# Kohn-Sham and true conductance in steady-state density functional theory

## Statement

**System and conventions.** A localized orbital at the surface of a doped semiconductor is coupled to the substrate with tunnelling width $\Gamma_S$ and to the tip of a scanning tunnelling microscope with width $\Gamma_T$. The STM limit is $\Gamma_T\ll\Gamma_S$. The widths do not depend on energy, and there is no spin polarization. The orbital has energy $v$, set by a gate potential, and double occupation costs the repulsion $U$.

Energies are measured from the electrochemical potential of the substrate, which stays fixed. A bias $V$ raises the electrochemical potential of the tip by $eV$, with $e>0$. The current $I$ is $e$ times the net number of electrons that pass from tip to substrate per unit time. The occupation summed over spin is $n$, and $f(\omega)=1/(e^{\omega/kT}+1)$. The conductance $G$ is $dI/dV$ at $V=0$ and fixed $v$.

**Kohn-Sham system.** Steady-state density functional theory uses $n$ and $I$ as basic variables. A system of non-interacting electrons with the same widths and temperature reproduces both, at the potentials

$$v_s=v+v_{\rm Hxc}[n,I],\qquad V_s=V+V_{\rm xc}[n,I].$$

Its conductance $G_s$ is the derivative of its current with respect to $V_s$, at $V_s=0$ and fixed $v_s$.

**Result.** If $G$ and $G_s$ are positive, then

$$\boxed{G=\frac{G_s}{1-G_s\,r},\qquad r=\left.\frac{\partial V_{\rm xc}[n,I]}{\partial I}\right|_{I=0}}$$

An equivalent form is $r=1/G_s-1/G$. Thus $-r$ acts as a resistance in series with the Kohn-Sham junction, and $r$ is negative exactly when $G<G_s$.

**Two cases in the STM limit.**

1. For $\Gamma_S\ll kT$ and $U>0$, to leading order in $\Gamma_S/kT$ at fixed $v/kT$ and $U/kT$, $r<0$. This covers the Coulomb-blockade valley, where $v<0<v+U$ and both $|v|$ and $v+U$ are large compared with $kT$.
2. For the Anderson model at $T=0$ with a Fermi-liquid ground state and $0<n<2$, $r=0$ and $G=G_s$.

## Why the xc bias vanishes at zero current

At $V=0$ the interacting system is in equilibrium, so $I=0$ for every $v$. The Jacobian of the map $(v,V)\mapsto(n,I)$ at zero bias is therefore triangular:

$$\begin{pmatrix}\partial n/\partial v&\partial n/\partial V\\0&G\end{pmatrix},\qquad \det=G\,\frac{\partial n}{\partial v}.$$

If $\partial n/\partial v\neq0$ and $G>0$, the inverse function theorem makes the map invertible near that point, provided it is continuously differentiable. The same argument applies to the Kohn-Sham map under the corresponding conditions. In these neighbourhoods, a pair $(n,0)$ belongs to $V=0$ in the interacting system and to $V_s=0$ in the Kohn-Sham system. Hence

$$V_{\rm xc}[n,0]=0,\qquad \left.\frac{\partial V_{\rm xc}}{\partial n}\right|_{I=0}=0 .$$

The second equation follows by differentiating the first along the line $I=0$.

## First derivation: linear response of the self-consistent steady state

This derivation holds for any ratio $\Gamma_T/\Gamma_S$. The Kohn-Sham current has the Landauer form

$$I=J(v_s,V_s)=\frac{2e}{h}\int\left[f(\omega-eV_s)-f(\omega)\right]\mathcal T_s(\omega;v_s,V_s)\,d\omega ,$$

where $\mathcal T_s$ is the transmission for one spin.

**Step 1: response of the Kohn-Sham current.** At $V_s=0$ the bracket vanishes for every $\omega$. Therefore $J(v_s,0)=0$ for every $v_s$, and

$$\left.\frac{\partial J}{\partial v_s}\right|_{V_s=0}=0 .$$

In the derivative with respect to $V_s$, the term with $\partial\mathcal T_s/\partial V_s$ is multiplied by the same vanishing bracket. What remains is

$$G_s=\left.\frac{\partial J}{\partial V_s}\right|_{V_s=0}=\frac{2e^2}{h}\int\left[-f'(\omega)\right]\mathcal T_s(\omega;v_s,0)\,d\omega .$$

**Step 2: response of the potentials.** Apply a small bias $\delta V$ at fixed $v$. The density changes by $\delta n$ and the current by $\delta I$, so

$$\delta v_s=\frac{\partial v_{\rm Hxc}}{\partial n}\delta n+\frac{\partial v_{\rm Hxc}}{\partial I}\delta I,$$

$$\delta V_s=\delta V+\frac{\partial V_{\rm xc}}{\partial n}\delta n+\frac{\partial V_{\rm xc}}{\partial I}\delta I .$$

The Kohn-Sham level can shift at first order, but by Step 1 this shift does not change the current at first order. In the second equation the density term is zero because $V_{\rm xc}[n,0]=0$. Thus

$$\delta V_s=\delta V+r\,\delta I .$$

**Step 3: closing the loop.** The Kohn-Sham current equals the true current, so

$$\delta I=G_s\,\delta V_s=G_s\left(\delta V+r\,\delta I\right).$$

Collecting $\delta I$ gives

$$(1-G_s r)\,\delta I=G_s\,\delta V .$$

The factor on the left cannot vanish, since the right side is nonzero for $\delta V\neq0$ and $G_s>0$. Division gives $G=\delta I/\delta V=G_s/(1-G_sr)$. $\blacksquare$

The result does not depend on how the Kohn-Sham bias is divided between the two electrodes. A different division amounts to a shift of $v_s$ proportional to $V_s$ together with a common shift of all energies, and Step 1 shows that the shift of $v_s$ has no first-order effect on the current.

## Second derivation: matching two tunnelling currents

This derivation constructs $V_{\rm xc}$ in the STM limit from spectral functions. The limit $\Gamma_T\to0$ is taken first, with $I/\Gamma_T$ held finite; the bias goes to zero afterwards.

**Step 1: the tunnelling current.** Let $A^<(\omega)$ and $A^>(\omega)$ be the removal and addition spectra of the orbital for one spin, and let $A=A^<+A^>$, with $\int A\,d\omega=1$. To leading order in $\Gamma_T$ they belong to the orbital coupled to the substrate alone. Electrons enter from the tip at the rate $(\Gamma_T/\hbar)\int f(\omega-eV)A^>d\omega$ and return to it at the rate $(\Gamma_T/\hbar)\int[1-f(\omega-eV)]A^<d\omega$. The difference, summed over spin, gives

$$I=\frac{2e\Gamma_T}{\hbar}\int\left[f(\omega-eV)A(\omega)-A^<(\omega)\right]d\omega .$$

The orbital is in equilibrium with the substrate, so the fluctuation-dissipation theorem gives $A^<=fA$. Hence

$$I(V)=\frac{2e\Gamma_T}{\hbar}\int\left[f(\omega-eV)-f(\omega)\right]A(\omega)\,d\omega .$$

**Step 2: the Kohn-Sham counterpart.** The same steps for non-interacting electrons give

$$I_s(V_s)=\frac{2e\Gamma_T}{\hbar}\int\left[f(\omega-eV_s)-f(\omega)\right]A_s(\omega)\,d\omega ,$$

$$A_s(\omega)=\frac1\pi\,\frac{\Gamma_S/2}{(\omega-v_s)^2+(\Gamma_S/2)^2}.$$

The level $v_s$ follows from equality of densities, $n=2\int fA\,d\omega=2\int fA_s\,d\omega$. At leading order neither integral contains the bias, so $n$ and $v_s$ stay fixed while $V$ varies.

**Step 3: construction of the xc bias.** Because $A_s>0$, $I_s$ increases strictly with $V_s$. Each sufficiently small current therefore has one Kohn-Sham bias, defined by $I_s(V_s)=I(V)$. Since $n$ is fixed, the difference $V_s-V$, written as a function of $I$, is $V_{\rm xc}[n,I]$ at that density.

**Step 4: the limit of small bias.** The two currents have the expansions $I=GV+o(V)$ and $I=G_sV_s+o(V_s)$, with

$$G=\frac{2e^2\Gamma_T}{\hbar}\int(-f')A\,d\omega,\qquad G_s=\frac{2e^2\Gamma_T}{\hbar}\int(-f')A_s\,d\omega .$$

Both slopes are positive, so each expansion can be inverted:

$$V_{\rm xc}[n,I]=V_s-V=\left(\frac1{G_s}-\frac1G\right)I+o(I).$$

The coefficient of $I$ is $r$. Solving $r=1/G_s-1/G$ for $G$ yields $G=G_s/(1-G_sr)$. $\blacksquare$

Both conductances are proportional to $\Gamma_T$, so $r$ scales as $1/\Gamma_T$. The product $G_sr$ therefore does not depend on $\Gamma_T$ in this limit.

## What each route assumes

| | Linear response | Matching of currents |
|---|---|---|
| Couplings | any $\Gamma_T/\Gamma_S$ | leading order in $\Gamma_T$ |
| Kohn-Sham potentials | must exist near equilibrium | constructed from density and current |
| Derivative of $V_{\rm xc}$ | assumed to exist | obtained from the expansions |
| Density under bias | may change at first order | constant at leading order |
| Interacting system | differentiable steady state with $G>0$ | equilibrium spectral function with $G>0$ |
| Central step | self-consistency of the current | inversion of two current-voltage relations |

The first route needs no spectral function of the interacting orbital. The second needs no derivative of a functional as a premise, but it assumes that the steady state tends to equilibrium with the substrate as $\Gamma_T\to0$.

## Proof of the Coulomb-blockade case

Let $\Gamma_T\ll\Gamma_S\ll kT$ and keep the leading order in $\Gamma_S/kT$. The occupation of the opposite spin is then conserved during an addition or removal process, and its mean is $m=n/2$. The spectral function has two lines:

$$A(\omega)=(1-m)\,\delta(\omega-v)+m\,\delta(\omega-v-U).$$

With $f_1=f(v)$ and $f_2=f(v+U)$, the condition $m=\int fA\,d\omega$ becomes $m=(1-m)f_1+mf_2$. Its solution is

$$m=\frac{f_1}{1+f_1-f_2},\qquad 1-m=\frac{1-f_2}{1+f_1-f_2}.$$

The Kohn-Sham spectral function has one line, at the energy where $f(v_s)=m$. Using $-f'=f(1-f)/kT$,

$$G_s=\frac{2e^2\Gamma_T}{\hbar kT}\,m(1-m),$$

$$G=\frac{2e^2\Gamma_T}{\hbar kT}\left[(1-m)f_1(1-f_1)+mf_2(1-f_2)\right].$$

Inserting $m$ turns the last bracket into $f_1(1-f_2)(1-f_1+f_2)/(1+f_1-f_2)$. Division by $m(1-m)=f_1(1-f_2)/(1+f_1-f_2)^2$ gives

$$\frac{G}{G_s}=1-(f_1-f_2)^2,\qquad r=-\frac{(f_1-f_2)^2}{G}.$$

For $U>0$, $f_1>f_2$, hence $r<0$. At the centre of the valley, $v=-U/2$ and $n=1$, so $f_1-f_2=\tanh(U/4kT)$ and

$$\frac{G}{G_s}=\frac1{\cosh^2(U/4kT)},\qquad G_sr=-\sinh^2\frac{U}{4kT}.$$

The Kohn-Sham level lies at the substrate electrochemical potential there, while the two lines of the interacting orbital lie at $\pm U/2$. The negative $r$ accounts for this difference.

**Finite bias at the centre.** Equality of the two currents reads

$$\tanh\frac{eV_s}{2kT}=\frac12\left[\tanh\frac{eV+U/2}{2kT}+\tanh\frac{eV-U/2}{2kT}\right]=\frac{\sinh(eV/kT)}{\cosh(eV/kT)+\cosh(U/2kT)} .$$

For $U=0$ the right side is $\tanh(eV/2kT)$ and $V_s=V$. For $U>0$ and $V>0$ the denominator is larger, so $0<V_s<V$ and the xc bias opposes the applied one.

## Proof of the zero-temperature case

At $T=0$, $-f'$ becomes $\delta(\omega)$, and the conductances are proportional to $A(0)$ and $A_s(0)$. Integrating the Lorentzian up to $\omega=0$ gives

$$n=1-\frac2\pi\arctan\frac{2v_s}{\Gamma_S}.$$

Eliminating $v_s$ from $A_s(0)$ yields

$$A_s(0)=\frac{2}{\pi\Gamma_S}\,\frac1{1+(2v_s/\Gamma_S)^2}=\frac{2}{\pi\Gamma_S}\sin^2\frac{\pi n}{2}.$$

For the interacting orbital with a Fermi-liquid ground state and a wide flat band, the Friedel sum rule gives the same expression for $A(0)$ in terms of $n$. The two systems share $n$, so

$$G=G_s=\frac{2e^2}{h}\,\frac{4\Gamma_T}{\Gamma_S}\sin^2\frac{\pi n}{2}.$$

This is positive for $0<n<2$, and $r=1/G_s-1/G=0$.

## Worked values for a model surface orbital

Take assumed parameters $U=$ 60 meV, $\Gamma_S=$ 0.1 meV and $\Gamma_T=$ 0.001 meV. At 77 K the ratios are $\Gamma_T/\Gamma_S=$ 0.010 and $\Gamma_S/kT=$ 0.015. The leading-order formulas of the Coulomb-blockade case give the following values, with $G_0=2e^2/h$.

| $v$ (meV) | $n$ | $G_s/G_0$ | $G/G_0$ | $G_sr$ |
|---|---|---|---|---|
| −30.0 | 1.00 | 2.37 × 10⁻⁴ | 1.01 × 10⁻⁵ | −22.5 |
| −15 | 0.951 | 2.36 × 10⁻⁴ | 4.30 × 10⁻⁵ | −4.49 |
| −5 | 0.810 | 2.28 × 10⁻⁴ | 1.23 × 10⁻⁴ | −0.859 |

The first row is the centre of the valley. Of the three gate settings, it has the largest Kohn-Sham conductance and the smallest true conductance.

The Kohn-Sham conductance is compared with the true one in the figure, as a function of $v$ at 77 K, with $U=$ 60 meV and $\Gamma_T=$ 0.001 meV in the leading-order formulas. $G_s$ has a single broad maximum at the centre of the valley, where $G$ has a deep minimum between two peaks near $v=-U$ and $v=0$. Well outside the valley the two curves merge.

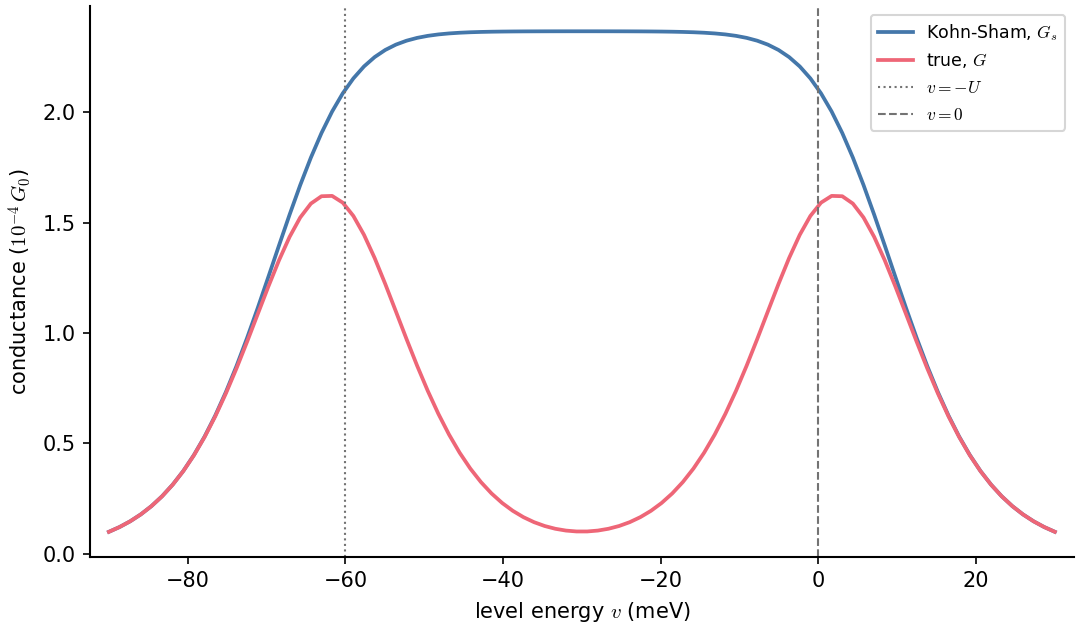

At the centre, an applied bias of 20 mV corresponds to a Kohn-Sham bias of 2.43 mV and an xc bias of −17.6 mV.

At $T=0$ and $n=1$, the same widths give $G/G_0=G_s/G_0=$ 0.0400, with $r=0$. The same occupation thus belongs to a strongly negative $G_sr$ in the thermal valley and to a vanishing one in the Fermi-liquid ground state.